# Threshold voltage of a fully depleted vertical fin transistor

An n-type fin of width $w$ and uniform net donor density $N$ stands between two gates, one on each sidewall. The depleted layers of the two gates meet at the centre of the fin at the gate voltage

$$V_T = V_{FB} - \frac{qNw^2}{8\varepsilon_s} - \frac{qNw}{2C_{ox}} .$$

Here $q>0$ is the elementary charge, $\varepsilon_s$ the permittivity of the fin, $C_{ox}=\varepsilon_{ox}/t_{ox}$ the oxide capacitance per unit area of one sidewall, and $V_{FB}$ the flat-band voltage. The fin conducts for $V_G>V_T$ and is depleted for $V_G<V_T$. It is called normally off if $V_T>0$.

Two derivations follow. The first starts from the depleted fin and asks when its centre can take up electrons. The second starts from the conducting fin and asks when its last electrons leave.

## Geometry and conventions

- The axis $x$ runs across the fin. The sidewalls lie at $x=\pm w/2$, and all quantities depend on $x$ alone.
- Both gates are at the same voltage $V_G$, measured from the source. The drain is at the source voltage.
- The electrostatic potential $\phi$ is zero in neutral fin material of doping $N$ that is in equilibrium with the source. This material is the electron reservoir.
- All donors counted in $N$ are ionised, and the fin contains no holes.
- The oxide and its interfaces carry no charge. At $V_G=V_{FB}$ the bands are then flat and the gates are uncharged. Interface charge is added in a later section.

## Route 1: Poisson's equation in the depleted fin

**Potential in the fin.** With no electrons in the fin, the charge density is $qN$ for all $|x|<w/2$, and Poisson's equation reads

$$\frac{d^2\phi}{dx^2} = -\frac{qN}{\varepsilon_s}.$$

The two gates are equivalent, so $\phi$ is even in $x$ and $d\phi/dx=0$ at $x=0$. Two integrations give

$$\phi(x) = \phi_c - \frac{qNx^2}{2\varepsilon_s},$$

where $\phi_c$ is the potential at the centre. The potential at either sidewall is

$$\phi_s = \phi_c - \frac{qNw^2}{8\varepsilon_s}.$$

**Drop across the oxide.** At $x=w/2$ the displacement points out of the fin and has the value

$$D = -\varepsilon_s\frac{d\phi}{dx}\bigg|_{w/2} = \frac{qNw}{2}.$$

This is the donor charge of half the fin per unit sidewall area. Without interface charge, $D$ continues unchanged through the oxide. The potential therefore falls by $D/C_{ox}$ from the sidewall to the gate:

$$\phi_g = \phi_s - \frac{qNw}{2C_{ox}}.$$

**Link to the applied voltage.** At flat band $\phi_g=0$, because the whole stack is then free of field. A change of $V_G$ shifts the gate potential by the same amount, so $\phi_g=V_G-V_{FB}$. Inserting the two drops gives

$$V_G - V_{FB} = \phi_c - \frac{qNw^2}{8\varepsilon_s} - \frac{qNw}{2C_{ox}} .$$

Solved for the centre potential, this is

$$\phi_c = V_G - \left(V_{FB} - \frac{qNw^2}{8\varepsilon_s} - \frac{qNw}{2C_{ox}}\right).$$

**Threshold condition.** The potential is highest at the centre. For $\phi_c<0$ every point of the fin lies below the reservoir potential, and an electron from the reservoir would need the energy $-q\phi(x)>0$ to enter. In the depletion approximation the fin then stays empty, as was assumed. For $\phi_c>0$ the centre would attract electrons from the reservoir, and the assumption of an empty fin fails. The boundary is $\phi_c=0$, which gives

$$V_T = V_{FB} - \frac{qNw^2}{8\varepsilon_s} - \frac{qNw}{2C_{ox}}.$$

Below threshold the same calculation yields

$$\phi_c = V_G - V_T .$$

The centre potential of the depleted fin thus follows the gate voltage one to one.

## Route 2: Minimum energy of the conducting fin

**State variable.** For $V_T<V_G<V_{FB}$ each gate has emptied a layer of depth $d<w/2$, and a neutral core of width $w-2d$ remains. The depth $d$ is treated as free, and its equilibrium value minimises the energy at fixed $V_G$. By symmetry it suffices to treat one gate and its half of the fin, per unit sidewall area.

**Field energy.** Let $s$ be the distance from the sidewall into the fin. The neutral core has no field, so Gauss's law gives the displacement in the depleted layer as

$$|D(s)| = qN(d-s), \qquad 0<s<d .$$

In the oxide $|D|=qNd$. With the energy density $D^2/(2\varepsilon)$, the energy of the two layers is

$$U(d) = \frac{(qNd)^2}{2\varepsilon_{ox}}\,t_{ox} + \int_0^d \frac{q^2N^2(d-s)^2}{2\varepsilon_s}\,ds
= \frac{q^2N^2d^2}{2C_{ox}} + \frac{q^2N^2d^3}{6\varepsilon_s}.$$

**Energy of the transferred electrons.** To create the layer, $Nd$ electrons per unit area pass from the fin through the voltage supply to the gate. Apart from the field energy, each transfer changes the energy of the supply by $+qV_G$, because a charge $-q$ is delivered to the gate terminal. It also changes the binding energy of the electron by a fixed amount, set by the two materials. At $V_G=V_{FB}$ the gate is uncharged in equilibrium, so the two contributions cancel there. The fixed amount is therefore $-qV_{FB}$, and each electron contributes $q(V_G-V_{FB})$.

**Total energy.** The function to be minimised is

$$\Omega(d) = \frac{q^2N^2d^2}{2C_{ox}} + \frac{q^2N^2d^3}{6\varepsilon_s} + qNd\,(V_G - V_{FB}).$$

Its derivative is

$$\frac{d\Omega}{dd} = qN\left[V_G - V_{FB} + \frac{qNd}{C_{ox}} + \frac{qNd^2}{2\varepsilon_s}\right].$$

The second derivative, $q^2N^2(1/C_{ox}+d/\varepsilon_s)$, is positive for $d\ge 0$. A zero of the first derivative in this range is therefore the single minimum.

**Depletion depth.** For $V_G\le V_{FB}$ the non-negative root is

$$d(V_G) = \sqrt{\lambda^2 + \frac{2\varepsilon_s(V_{FB}-V_G)}{qN}} - \lambda, \qquad \lambda = \frac{\varepsilon_s}{C_{ox}} .$$

The depth grows as $V_G$ is lowered.

**Threshold condition.** The neutral core vanishes when $d=w/2$. Setting the bracket to zero at this depth gives

$$V_T = V_{FB} - \frac{qN}{C_{ox}}\,\frac{w}{2} - \frac{qN}{2\varepsilon_s}\,\frac{w^2}{4}
= V_{FB} - \frac{qNw}{2C_{ox}} - \frac{qNw^2}{8\varepsilon_s},$$

which is the result of Route 1.

**Below threshold.** The depth cannot exceed $w/2$, since no electrons are left to remove. The slope at this end point is

$$\frac{d\Omega}{dd}\bigg|_{w/2} = qN\,(V_G - V_T).$$

For $V_G<V_T$ it is negative, so the minimum over the allowed range lies at $d=w/2$ and the fin stays fully depleted. Divided by $qN$, the slope equals the centre potential $\phi_c$ found in Route 1.

## What each route assumes

**Both routes** use the following premises.

- The problem is one-dimensional, with equal gates and uniform doping.
- The dielectrics are linear, and Gauss's law holds for the donor charge $qN$.
- The drain is at the source voltage, and no current flows through the oxide.
- Charge in the oxide and at its interfaces is absent or, as shown below, fixed.

**Route 1** also assumes:

- The fin contains no mobile charge up to threshold.
- Conduction starts when the highest potential in the fin equals that of the reservoir.

It needs no statement about the shape of a partly depleted fin.

**Route 2** also assumes:

- A sharp edge separates the depleted layer from a neutral core of electron density $N$.
- The binding energy of an electron taken from the core does not depend on $d$.
- The depth $d$ reaches its equilibrium value at each $V_G$, so electrons can pass freely between the core and the source.

It needs neither the potential profile nor a criterion for the centre potential.

## Numbers for a gallium oxide fin

The fin is $\beta$-Ga$_2$O$_3$ with $w=$ 300 nm and $N=$ 10¹⁶ cm$^{-3}$. Its sidewalls are normal to the $a^*$ direction, so the field points along $a^*$ and the diagonal component of the permittivity for this direction enters. The compiled static value is 10.2 at room temperature (Gopalan 2020).

The Al$_2$O$_3$ gate film is represented by a model dielectric with an assumed relative permittivity of 9 and a thickness of 30 nm. The flat-band voltage is assumed to be 1 V. The threshold voltages below are therefore results of this model.

The oxide capacitance is $C_{ox}=$ 0.266 µF/cm$^2$. The two drops at threshold are

- in the fin, $qNw^2/(8\varepsilon_s)=$ 0.200 V,
- in the oxide, $qNw/(2C_{ox})=$ 0.0905 V.

The threshold voltage is $V_T=$ 0.710 V, and the model fin is normally off.

For other widths, with all other inputs unchanged, the formula gives:

| $w$ (nm) | Drop in fin (V) | Drop in oxide (V) | $V_T$ (V) |
|---|---|---|---|
| 150 | 0.0499 | 0.0452 | 0.905 |
| 300 | 0.200 | 0.0905 | 0.710 |
| 450 | 0.449 | 0.136 | 0.415 |
| 750 | 1.25 | 0.226 | −0.474 |

The widest fin in the table has a negative threshold voltage and is normally on.

## Design rules that follow

**Largest width.** The fin is normally off if

$$V_{FB} > \frac{qNw^2}{8\varepsilon_s} + \frac{qNw}{2C_{ox}} .$$

Both terms on the right are positive, so a positive $V_{FB}$ is necessary. They grow with $w$ and with $N$, so narrow and lightly doped fins need a smaller $V_{FB}$. For given $N$ and $V_{FB}>0$, the limiting width is twice the depletion depth at zero gate voltage:

$$w_{max} = 2\left[\sqrt{\lambda^2 + \frac{2\varepsilon_sV_{FB}}{qN}} - \lambda\right].$$

For the model fin $\lambda=$ 34 nm and $w_{max}=$ 607 nm.

**Largest doping.** For given $w$ and $V_{FB}$ the condition becomes $N<N_{max}$ with

$$N_{max} = \frac{V_{FB}}{q\left[w^2/(8\varepsilon_s) + w/(2C_{ox})\right]} .$$

At the width of 300 nm this is 3.45 × 10¹⁶ cm$^{-3}$.

**Sensitivity to width.** Differentiation at fixed $N$ and $V_{FB}$ gives

$$\frac{dV_T}{dw} = -\frac{qNw}{4\varepsilon_s} - \frac{qN}{2C_{ox}} .$$

For the model fin the slope is −1.63 mV/nm. A fin etched too wide has a lower threshold voltage.

The curves of $V_T$ against $w$ steepen as the fin widens, and with heavier doping they cross zero at a smaller width. They are drawn for $N=$ 5 × 10¹⁵, 10¹⁶ and 2 × 10¹⁶ cm$^{-3}$, with $V_{FB}=$ 1 V, $t_{ox}=$ 30 nm and the permittivities of the model fin held fixed. The vertical line marks $w_{max}$ for the doping of the model fin, where the middle curve passes from normally off to normally on.

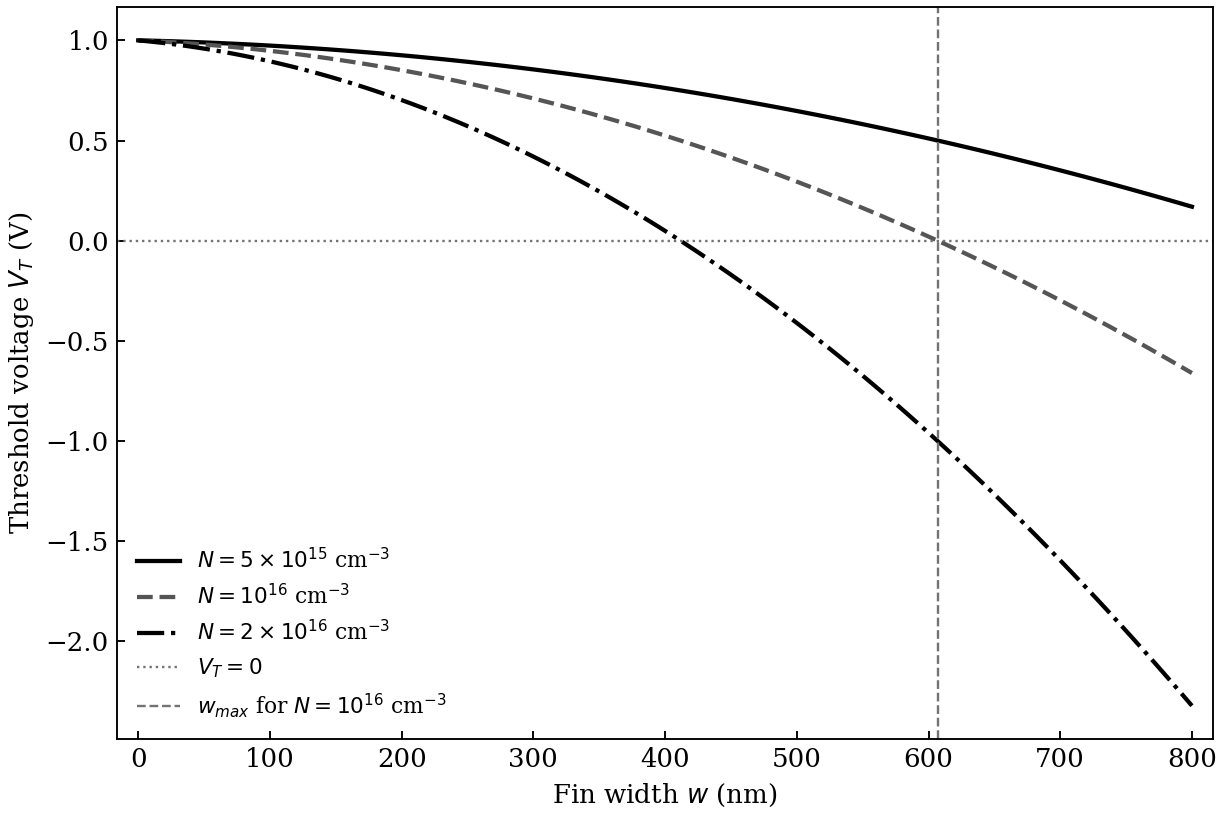

**Fixed interface charge.** Let each oxide–fin interface carry a charge $\sigma_f$ per unit area that does not change with $V_G$. By Gauss's law the displacement in the oxide at threshold becomes $qNw/2+\sigma_f$, while the field in the fin is unchanged. The oxide drop grows by $\sigma_f/C_{ox}$, and hence

$$\Delta V_T = -\frac{\sigma_f}{C_{ox}} .$$

The same shift applies at flat band, so the threshold formula keeps its form if $V_{FB}$ includes it. Positive charge lowers $V_T$. In the model fin, $\sigma_f/q=$ 1.18 × 10¹² cm$^{-2}$ on each interface brings $V_T$ to zero.

## Reading $V_T$ at finite temperature

Route 1 sets the electron density to zero. The size of the neglected charge follows from Boltzmann statistics, taken here as a further premise. With $V_{th}=k_BT/q$ and the potential of the depleted fin,

$$n(x) = N\exp\frac{\phi(x)}{V_{th}} = N\exp\frac{V_G-V_T}{V_{th}}\,\exp\left(-\frac{x^2}{2L_D^2}\right), \qquad L_D = \sqrt{\frac{\varepsilon_sV_{th}}{qN}} .$$

Integration over the fin and division by $Nw$ give the ratio of electron charge to donor charge:

$$r(V_G) = r_0\exp\frac{V_G-V_T}{V_{th}}, \qquad r_0 = \sqrt{2\pi}\,\frac{L_D}{w}\,\operatorname{erf}\frac{w}{2\sqrt2\,L_D} .$$

At 300 K the model fin has $L_D=$ 38.2 nm and $r_0=$ 0.319. This estimate shows that the empty-fin premise is not self-consistent right at $V_T$. The ratio falls to 0.01 when $V_G$ lies 89.5 mV below $V_T$, and it decreases further at lower gate voltage.

$V_T$ is therefore read as an intercept: the line $\phi_c=V_G-V_T$, taken from the range where $r\ll1$, is extended to $\phi_c=0$. At $V_G=0$ the ratio is 3.78 × 10⁻¹³, so the model fin is well inside this range at zero gate voltage.